Alloy composition from the two lattice constants of a strained film

A strained alloy film has two unknowns, its composition and its strain, and each of them shifts both lattice constants. The condition that the film carries no stress along its normal supplies the relation that separates them. The derivation below applies to a wurtzite film of Al(1−x)In(x)N whose c axis is normal to the surface. It leads to a cubic equation for x.

Premises and conventions

The measured lattice constants of the film are a (in the basal plane) and c (along the normal). The constants of the same alloy free of stress, at the same temperature, are a₀(x) and c₀(x). Here x is the indium fraction, so x = 0 is the AlN end, labelled A, and x = 1 is the InN end, labelled B. Strain is counted from the stress-free alloy of the same composition, and tensile strain is positive:

ε_a = (a − a₀)/a₀,  ε_c = (c − c₀)/c₀.  (1)

The premises are these.

1. The film is laterally uniform, uniform in composition and strain, and has a free top surface. Body forces are absent.
2. The strained basal net is still hexagonal: its three shortest lattice vectors have the common length a.
3. Stress is linear in strain, and the electric field in the film is zero, so that the converse piezoelectric effect adds no stress.
4. The stiffnesses C13, C33 and C44 are positive.
5. The quantities a₀, c₀, C13 and C33 are linear in x. For the lattice constants this is Vegard's law.

Coherence with the substrate is not among the premises. A partly relaxed film is covered as long as it satisfies them.

Step 1: the strain in the basal plane

Take axes 1 and 2 in the basal plane and axis 3 along c. Voigt notation is used, with ε₆ = 2ε₁₂. A line in the plane at angle θ to axis 1 has the normal strain

ε(θ) = (ε₁ + ε₂)/2 + [(ε₁ − ε₂)/2] cos 2θ + (ε₆/2) sin 2θ.

Let axis 1 lie along one of the shortest lattice vectors. The three directions of premise 2 are then θ = 0, π/3 and 2π/3, and all three have the strain ε_a. At π/3 and 2π/3 the cosines are equal and the sines are opposite, so equal strains require ε₆ = 0. At 0 and π/3 the cosines are 1 and −1/2, so equal strains then require ε₁ = ε₂. Hence

ε₁ = ε₂ = ε_a,  ε₆ = 0.  (2)

Step 2: the strain along the normal

Mechanical equilibrium along axis 3 reads

∂σ₁₃/∂x₁ + ∂σ₂₃/∂x₂ + ∂σ₃₃/∂x₃ = 0.

Lateral uniformity removes the first two terms, so σ₃₃ does not depend on depth. It is zero at the free surface and therefore zero throughout the film. The same argument for the other two components of the equilibrium condition gives σ₁₃ = σ₂₃ = 0. In a hexagonal crystal these shear stresses are C44 times the corresponding shear strains, and C44 > 0, so those strains vanish. The c axis stays normal to the basal plane, and ε₃ = ε_c.

Hooke's law for the normal stress of a hexagonal crystal is

σ₃₃ = C13(ε₁ + ε₂) + C33 ε₃.

Setting it to zero and inserting (2) gives 2C13 ε_a + C33 ε_c = 0, or

ε_c = −ν ε_a,  ν(x) = 2C13(x)/C33(x).  (3)

With the definitions (1) this becomes the equation for the composition:

(c − c₀(x))/c₀(x) = −2 [C13(x)/C33(x)] (a − a₀(x))/a₀(x).  (4)

The measured a and c enter as numbers, and x is the one unknown. Once x is found, (1) gives both strains.

Step 3: the cubic equation

Write the linear laws of premise 5 as

a₀ = a_A + x Δa,  c₀ = c_A + x Δc,
C13 = p_A + x Δp,  C33 = q_A + x Δq,

where each Δ is the value at end B minus the value at end A. For 0 ≤ x ≤ 1 all four quantities lie between positive end values and are positive. Multiplying (4) by C33 a₀ c₀ therefore neither adds nor removes a root in this interval. The result is f(x) = 0 with

f(x) = C33 a₀ (c − c₀) + 2C13 c₀ (a − a₀).  (5)

Each term is a product of three linear functions of x, so f has degree three at most. To expand it, define

α = a − a_A,  γ = c − c_A,
U = γ Δa − a_A Δc,  V = α Δc − c_A Δa,  W = Δa Δc.

Since c − c₀ = γ − x Δc and a − a₀ = α − x Δa, the products of the lattice factors are

a₀(c − c₀) = a_A γ + U x − W x²,
c₀(a − a₀) = c_A α + V x − W x².

Multiplying the first by q_A + x Δq and the second by 2(p_A + x Δp), then collecting powers, gives

f(x) = k₀ + k₁x + k₂x² + k₃x³,  (6)

k₀ = q_A a_A γ + 2p_A c_A α,
k₁ = q_A U + Δq a_A γ + 2(p_A V + Δp c_A α),
k₂ = −q_A W + Δq U + 2(−p_A W + Δp V),
k₃ = −W(Δq + 2Δp).

If both stiffnesses are independent of x, then Δp = Δq = 0, k₃ vanishes and the equation is quadratic.

Step 4: which root is the composition

Let Δa > 0 and Δc > 0. Reading Vegard's law backwards for each lattice constant alone, as if the film were free of strain, gives two apparent compositions:

x_a = (a − a_A)/Δa,  x_c = (c − c_A)/Δc.  (7)

Then a − a₀ = Δa(x_a − x) and c − c₀ = Δc(x_c − x), and (5) becomes

f(x) = w_c(x_c − x) + w_a(x_a − x),  (8)
w_c = C33 a₀ Δc,  w_a = 2C13 c₀ Δa.

Both weights are positive on 0 ≤ x ≤ 1. Suppose that x_a and x_c both lie strictly between 0 and 1. Then f is positive below the smaller of them and negative above the larger, within the interval. Every root in the interval therefore lies between x_a and x_c, or coincides with them if they are equal, and continuity ensures that there is one. At the root, (8) gives

x = (w_c x_c + w_a x_a)/(w_c + w_a).  (9)

The true composition is a weighted mean of the two apparent ones. The weights depend on x, so (9) is a restatement of the cubic equation and not yet its solution. If x_a = x_c, the film is unstrained and the elastic constants drop out.

Uniqueness follows from signs when k₃ > 0, that is, when Δq + 2Δp < 0. In that case f tends to −∞ as x → −∞, is positive at x = 0, negative at x = 1, and tends to +∞ as x → +∞. It changes sign in each of the three intervals x < 0, 0 < x < 1 and x > 1. A cubic has at most three roots, so each interval holds one, and the root between 0 and 1 is the composition.

Step 5: effect of reading errors

Write (4) as F = 0 with

F(x, a, c) = c/c₀ − 1 + ν(a/a₀ − 1).

Its derivatives with respect to the readings are ∂F/∂c = 1/c₀ and ∂F/∂a = ν/a₀. With respect to composition, ∂F/∂x = −D, where

D = c Δc/c₀² + ν a Δa/a₀² − ν′ ε_a,  (10)
ν′ = dν/dx = 2(q_A Δp − p_A Δq)/C33².

The quotient rule gives ν′ first as 2(C33 Δp − C13 Δq)/C33². The terms x Δq Δp in its numerator cancel, which leaves the form stated. Keeping F = 0 while the readings change by dc and da requires, for D ≠ 0,

dx = (dc/c₀ + ν da/a₀)/D.  (11)

For D > 0, errors of the same sign in a and c add in x. To first order, errors of magnitude at most δc and δa change x by at most (δc/c₀ + ν δa/a₀)/D.

Numerical illustration: an AlInN film near lattice match

Consider a model AlInN alloy with the following assumed end values. The results are those of the model.

Quantity | AlN end (x = 0) | InN end (x = 1)
a₀ in Å | 3.11 | 3.54
c₀ in Å | 4.98 | 5.70
C13 in GPa | 110 | 90
C33 in GPa | 370 | 220

A film coherent with its template has the illustrative readings a = 3.190 Å and c = 5.096 Å. Because the film is coherent, a is also the in-plane constant of the template. The lattice-matched composition, at which a₀(x) = a, is therefore x_a.

The apparent compositions from (7) are x_a = 0.1860 and x_c = 0.1611. They differ, so the film is strained. Dividing (6) by k₀ gives

1 + r₁x + r₂x² + r₃x³ = 0,
r₁ = −6.0532,  r₂ = 1.0360,  r₃ = 0.26602.

Here k₀ and k₃ are positive and f(1) is negative, so one root lies between 0 and 1:

x = 0.1704.

At this composition the stress-free alloy has a₀ = 3.1833 Å and c₀ = 5.1027 Å, and the elastic ratio is ν = 0.619. The strains from (1) are

ε_a = 0.00212,  ε_c = −0.00131.

Their ratio is −ν, as (3) requires. The film contains less indium than the lattice-matched alloy. It is stretched in the plane and shortened along c. Reading the composition from c alone would give x_c, which is too low by 0.0093.

The reading c is varied in the plot, with a held at 3.190 Å and the end values of the model unchanged. The composition x lies between the apparent values x_a and x_c, and all three meet where the film is unstrained. Below that crossing, c alone gives too little indium; above it, too much.

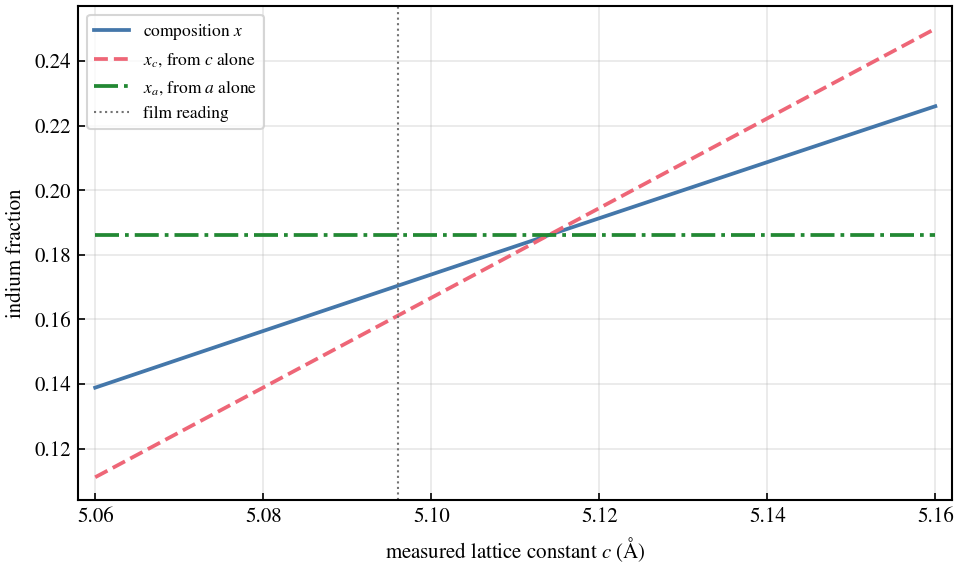

Equation (10) gives D = 0.224. If each reading may be wrong by up to 0.001 Å and the model parameters are held fixed, the first-order bound from (11) is 0.0017 in x. The composition of the model film is thus x = 0.170, with a reading error of at most 0.002 to first order.